# Threshold beam energy for knock-on creation of chalcogen vacancies

> **The line under comment.** An electron of rest mass $m$ can eject an atom of mass $M$, initially at rest and with displacement energy $E_d$, if its kinetic energy exceeds
> $$E_{\rm th}=\sqrt{(mc^2)^2+\tfrac12\,Mc^2E_d}\;-\;mc^2 ,$$
> and cannot do so at or below this energy, provided that $m\ll M$ and $E_d\ll Mc^2$.

The comments below supply the premises, the collision kinematics, the inversion for the energy and the error of the heavy-atom form.

## Comment 1. What is assumed

The derivation uses four premises.

1. **One electron, one atom.** The atom is at rest before the collision. During the collision it exchanges energy and momentum with a single beam electron and with nothing else.
2. **Elastic collision.** The same two particles leave the collision with unchanged rest energies, and no radiation is emitted. Total energy and total momentum are conserved.
3. **Displacement criterion.** The atom leaves its site if and only if the kinetic energy $T$ that it receives satisfies $T>E_d$, whatever the direction of recoil. An ejected chalcogen atom leaves a chalcogen vacancy.
4. **Heavy atom.** $m\ll M$ and $E_d\ll Mc^2$. This premise enters in Comment 7; everything before it holds for any $M>m$ and any $E_d>0$.

The binding of the atom to the sheet enters through $E_d$ alone. The task is therefore to find the largest $T$ that an electron of given energy can deliver, and then the electron energy at which this largest $T$ equals $E_d$.

## Comment 2. "Kinetic energy" and the electron's momentum

The symbol $E$ denotes kinetic energy, with the rest energy excluded, and $m$ is the rest mass. Two abbreviations shorten the algebra:
$$\mu=mc^2,\qquad \Lambda=Mc^2 .$$
The total energy of the incoming electron is $W=E+\mu$. Its momentum $p$ follows from the relativistic energy–momentum relation $W^2=\mu^2+c^2p^2$:
$$c^2p^2=W^2-\mu^2=E(E+2\mu).$$
The atom has total energy $\Lambda$ before the collision and $\Lambda+T$ after it. Its recoil momentum $P$ therefore obeys
$$c^2P^2=(\Lambda+T)^2-\Lambda^2=T(T+2\Lambda).$$

## Comment 3. The energy transfer for a given recoil direction

Let $\varphi$ be the angle between the recoil momentum $\mathbf P$ and the incoming momentum $\mathbf p$. Conservation gives the outgoing electron the energy $W'=W-T$ and the momentum $\mathbf p'=\mathbf p-\mathbf P$. Its rest energy is still $\mu$, so
$$(W-T)^2-c^2\left(p^2-2pP\cos\varphi+P^2\right)=\mu^2 .$$
Expand the square and subtract $W^2-c^2p^2=\mu^2$:
$$-2WT+T^2+2c^2pP\cos\varphi-c^2P^2=0 .$$
Insert $c^2P^2=T^2+2\Lambda T$. The terms in $T^2$ cancel, and halving the rest leaves
$$c^2pP\cos\varphi=T\,(W+\Lambda).$$
For $T>0$ the right side is positive, hence $\cos\varphi>0$: the atom recoils into the forward half-space.

To remove $P$, square this relation, replace $c^2P^2$ by $T(T+2\Lambda)$ and divide by $T$:
$$c^2p^2\cos^2\varphi\,(T+2\Lambda)=T\,(W+\Lambda)^2 .$$
This is linear in $T$, with the solution
$$T(\varphi)=\frac{2\Lambda\,c^2p^2\cos^2\varphi}{(W+\Lambda)^2-c^2p^2\cos^2\varphi}.$$
The denominator is positive because $W+\Lambda>W>cp$.

## Comment 4. Why the head-on collision gives the maximum

When $\cos^2\varphi$ grows, the numerator of $T(\varphi)$ grows and its positive denominator shrinks. The largest transfer therefore belongs to $\varphi=0$. There the denominator is
$$(W+\Lambda)^2-(W^2-\mu^2)=\Lambda^2+\mu^2+2\Lambda W\equiv D,$$
and the maximum is
$$T_{\max}=\frac{2\Lambda\,c^2p^2}{D}=\frac{2\Lambda\,(W^2-\mu^2)}{\Lambda^2+\mu^2+2\Lambda W}.$$

An upper bound is of use for a threshold if the conservation laws permit it to be reached. Squaring could have introduced a false solution with negative electron energy, so the sign of $W'$ has to be checked. With $T=T_{\max}$,
$$W'=W-T_{\max}=\frac{W(\Lambda^2+\mu^2)+2\Lambda\mu^2}{D}>0 .$$
The steps of Comment 3 can thus be reversed: both sides of $c^2pP=T(W+\Lambda)$ are positive and their squares agree. The final state with $\varphi=0$ satisfies both conservation laws.

The electron's final momentum identifies the collision. From $c^2pP=T_{\max}(W+\Lambda)$ one has $P=p\,(2\Lambda W+2\Lambda^2)/D$, and therefore, along the beam,
$$p'=p-P=p\,\frac{D-2\Lambda W-2\Lambda^2}{D}=-\,p\,\frac{\Lambda^2-\mu^2}{\Lambda^2+\mu^2+2\Lambda W}.$$
For $M>m$ this is negative. The electron is thrown straight back while the atom moves straight on.

## Comment 5. Why there is a single threshold

The phrase "can eject above, cannot eject below" requires $T_{\max}$ to rise steadily with the beam energy. Differentiate with respect to $W$, which differs from $E$ by a constant:
$$\frac{dT_{\max}}{dW}=\frac{4\Lambda\left[WD-\Lambda(W^2-\mu^2)\right]}{D^2}.$$
The square bracket is
$$\Lambda W^2+(\Lambda^2+\mu^2)W+\Lambda\mu^2=(\Lambda W+\mu^2)(W+\Lambda),$$
so that
$$\frac{dT_{\max}}{dW}=\frac{4\Lambda\,(\Lambda W+\mu^2)(W+\Lambda)}{D^2}>0 .$$
At $E=0$, where $W=\mu$, the maximum transfer is zero. For $W\to\infty$ it grows without bound, since its numerator is quadratic in $W$ and its denominator linear. Each $E_d>0$ is therefore reached at one beam energy and no other. Below that energy $T_{\max}<E_d$, and every collision fails the criterion. At that energy $T_{\max}=E_d$, and the strict inequality of premise 3 still fails. Above it, the head-on collision satisfies the criterion.

## Comment 6. The threshold before any approximation in the mass

Set $T_{\max}=E_d$ and multiply by $D/(2\Lambda)$:
$$W^2-\mu^2=\frac{E_d}{2\Lambda}\left(\Lambda^2+\mu^2\right)+E_dW .$$
Collected in powers of $W$, this is
$$W^2-E_dW-\left[\mu^2+\frac{E_d(\Lambda^2+\mu^2)}{2\Lambda}\right]=0 .$$
The product of the two roots is the last term, which is negative. One root is positive and the other negative, and a total energy requires the positive one:
$$W=\frac{E_d}{2}+\sqrt{\frac{E_d^2}{4}+\mu^2+\frac{\Lambda E_d}{2}+\frac{\mu^2E_d}{2\Lambda}} .$$
The radicand factorises, as multiplying out confirms:
$$\frac{E_d^2}{4}+\mu^2+\frac{\Lambda E_d}{2}+\frac{\mu^2E_d}{2\Lambda}=\left(\mu^2+\frac{\Lambda E_d}{2}\right)\left(1+\frac{E_d}{2\Lambda}\right).$$
With the abbreviation
$$S=\sqrt{\mu^2+\tfrac12\Lambda E_d}$$
the kinetic energy at threshold, under premises 1 to 3, is
$$E_{\rm th}^{\rm full}=\frac{E_d}{2}+S\sqrt{1+\frac{E_d}{2\Lambda}}-\mu .$$
It is positive, because $S>\mu$.

## Comment 7. What "heavy atom" has to mean

The line under comment is $E_{\rm th}=S-\mu$. Its difference from the full result is
$$\Delta=E_{\rm th}^{\rm full}-E_{\rm th}=\frac{E_d}{2}+S\left(\sqrt{1+\frac{E_d}{2\Lambda}}-1\right).$$
For $x>0$ the inequality $0<\sqrt{1+x}-1<x/2$ holds, since $(1+x/2)^2=1+x+x^2/4>1+x$. With $x=E_d/(2\Lambda)$ it bounds the difference on both sides:
$$\frac{E_d}{2}<\Delta<\frac{E_d}{2}\left(1+\frac{S}{2\Lambda}\right).$$
The short formula thus lies below the full one by slightly more than half the displacement energy when $S\ll\Lambda$.

For the relative error, write the short formula without a difference of two terms. From $S^2-\mu^2=\Lambda E_d/2$,
$$E_{\rm th}=S-\mu=\frac{\Lambda E_d}{2(S+\mu)} .$$
Division of the bounds by this expression gives
$$\frac{S+\mu}{\Lambda}<\frac{\Delta}{E_{\rm th}}<\frac{S+\mu}{\Lambda}\left(1+\frac{S}{2\Lambda}\right).$$
The size of the error is governed by
$$\frac{\mu}{\Lambda}=\frac mM,\qquad \frac{S}{\Lambda}=\sqrt{\left(\frac mM\right)^2+\frac{E_d}{2Mc^2}} .$$
Both ratios are small when $m\ll M$ and $E_d\ll Mc^2$. The first condition alone does not suffice: the relative error exceeds $S/\Lambda$, which exceeds $\sqrt{E_d/(2Mc^2)}$ for any electron mass. This is why premise 4 has two parts.

## Comment 8. The short route, now justified

Near the threshold $W$ is close to $S$, so premise 4 gives $W\ll\Lambda$ as well as $\mu\ll\Lambda$. The denominator $D$ then reduces to $\Lambda^2$, and Comment 4 gives $p'\simeq-p$. The electron reverses its momentum almost without changing its magnitude, and the atom takes up $P=p-p'$, which is close to twice $p$. Its kinetic energy is
$$T_{\max}\simeq\frac12\,\frac{(2p)^2}{M}=\frac{2p^2}{M}=\frac{2E(E+2mc^2)}{Mc^2}.$$
The atom may be treated with the Newtonian expression $\tfrac12\,P^2/M$ because $T\ll Mc^2$. The electron needs its relativistic momentum, since nothing has been assumed about $E/mc^2$.

Setting this transfer equal to $E_d$ gives
$$E^2+2mc^2E=\tfrac12Mc^2E_d .$$
Add $(mc^2)^2$ to both sides to complete the square:
$$(E+mc^2)^2=(mc^2)^2+\tfrac12Mc^2E_d .$$
Since $E+mc^2>0$, the positive square root applies, and
$$\boxed{E_{\rm th}=\sqrt{(mc^2)^2+\tfrac12Mc^2E_d}-mc^2}$$
follows.

## Comment 9. The Newtonian electron as a limit

If $\tfrac12Mc^2E_d\ll(mc^2)^2$, then $S\to\mu$, and the form $\Lambda E_d/[2(S+\mu)]$ becomes
$$E_{\rm th}\to E_{\rm N}=\frac{\Lambda E_d}{4\mu}=\frac14\,\frac{M}{m}\,E_d .$$
This is the threshold for an electron with $p=\sqrt{2mE}$. Because $S>\mu$ for every $E_d>0$, the relativistic threshold is lower than $E_{\rm N}$. The reason is visible in $p=\sqrt{2mE\,[1+E/(2mc^2)]}$: at equal kinetic energy the relativistic electron carries more momentum, and the transfer $2p^2/M$ depends on momentum.

## Comment 10. How an error in $E_d$ propagates

Differentiation of the boxed formula at fixed $M$ gives
$$\frac{dE_{\rm th}}{dE_d}=\frac{Mc^2}{4S}.$$
The slope falls as $E_d$ grows, because $S$ grows. A small change $\delta E_d$ shifts the threshold by $Mc^2\,\delta E_d/(4S)$ to first order.

## Comment 11. Above threshold: which recoils succeed

Exceeding the threshold does not make every collision eject an atom. The condition $T(\varphi)>E_d$, with $T(\varphi)$ from Comment 3, rearranges to
$$\cos^2\varphi>\frac{E_d\,(W+\Lambda)^2}{(2\Lambda+E_d)\,c^2p^2} .$$
Successful recoils lie inside a cone around the beam direction. At threshold the right side equals one and the cone is closed. In the heavy-atom limit the condition becomes $\cos^2\varphi>E_d/T_{\max}$, because then $T(\varphi)\simeq T_{\max}\cos^2\varphi$.

## Comment 12. Numerical illustration: tellurium in molybdenum ditelluride

Consider a model of a tellurium atom in a molybdenum ditelluride channel. Its mass is set to the mean atomic mass, 127.6 amu, and its displacement energy is assumed to be $E_d=$ 5 eV. The results are those of this model.

The rest energies are $mc^2=$ 511.0 keV and $Mc^2=$ 118.9 GeV. The two ratios required to be small are $m/M=$ 4.30 × 10⁻⁶ and $E_d/(Mc^2)=$ 4.21 × 10⁻¹¹, so premise 4 is met.

The square root is $S=$ 747.2 keV. Subtraction of the electron's rest energy gives

$$E_{\rm th}=S-mc^2,$$

which is **236.2 keV**. An electron reaches this kinetic energy from rest through an accelerating voltage of 236.2 kV.

The remaining comments take these values:

| Quantity | Value |
|---|---|
| Correction $\Delta$ to the heavy-atom form | 2.50 eV |
| Newtonian value $E_{\rm N}$ | 290.8 keV |
| Slope $dE_{\rm th}/dE_d$ | 39.8 keV per eV |
| $T_{\max}$ at a beam energy of 200 keV | 4.11 eV |
| $T_{\max}$ at a beam energy of 300 keV | 6.67 eV |

At 200 keV the largest transfer stays below $E_d$, and the model permits no ejection of a resting tellurium atom. At 300 keV it exceeds $E_d$, and recoils within 30.0 degrees of the beam direction create a tellurium vacancy.

The relativistic threshold falls ever further below the Newtonian line as the displacement energy grows. Both are plotted against $E_d$ for an atomic mass fixed at 127.6 amu, with the two beam energies as horizontal lines. At the assumed $E_d=$ 5 eV, marked by the vertical line, the relativistic threshold lies between these beam energies.

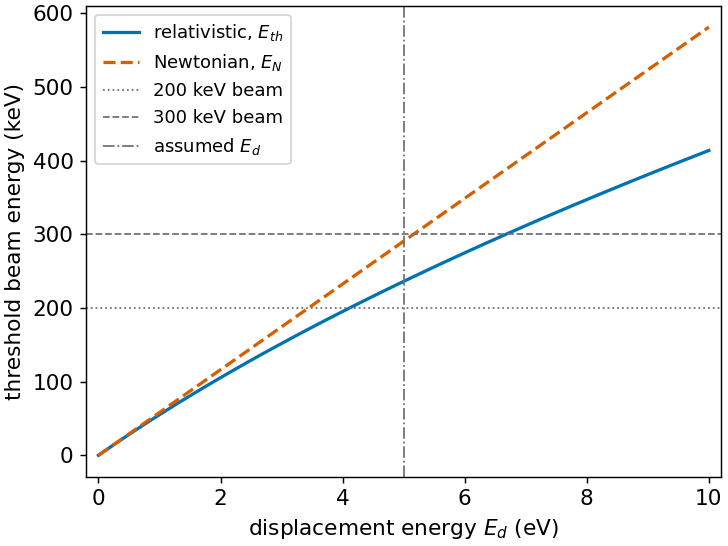

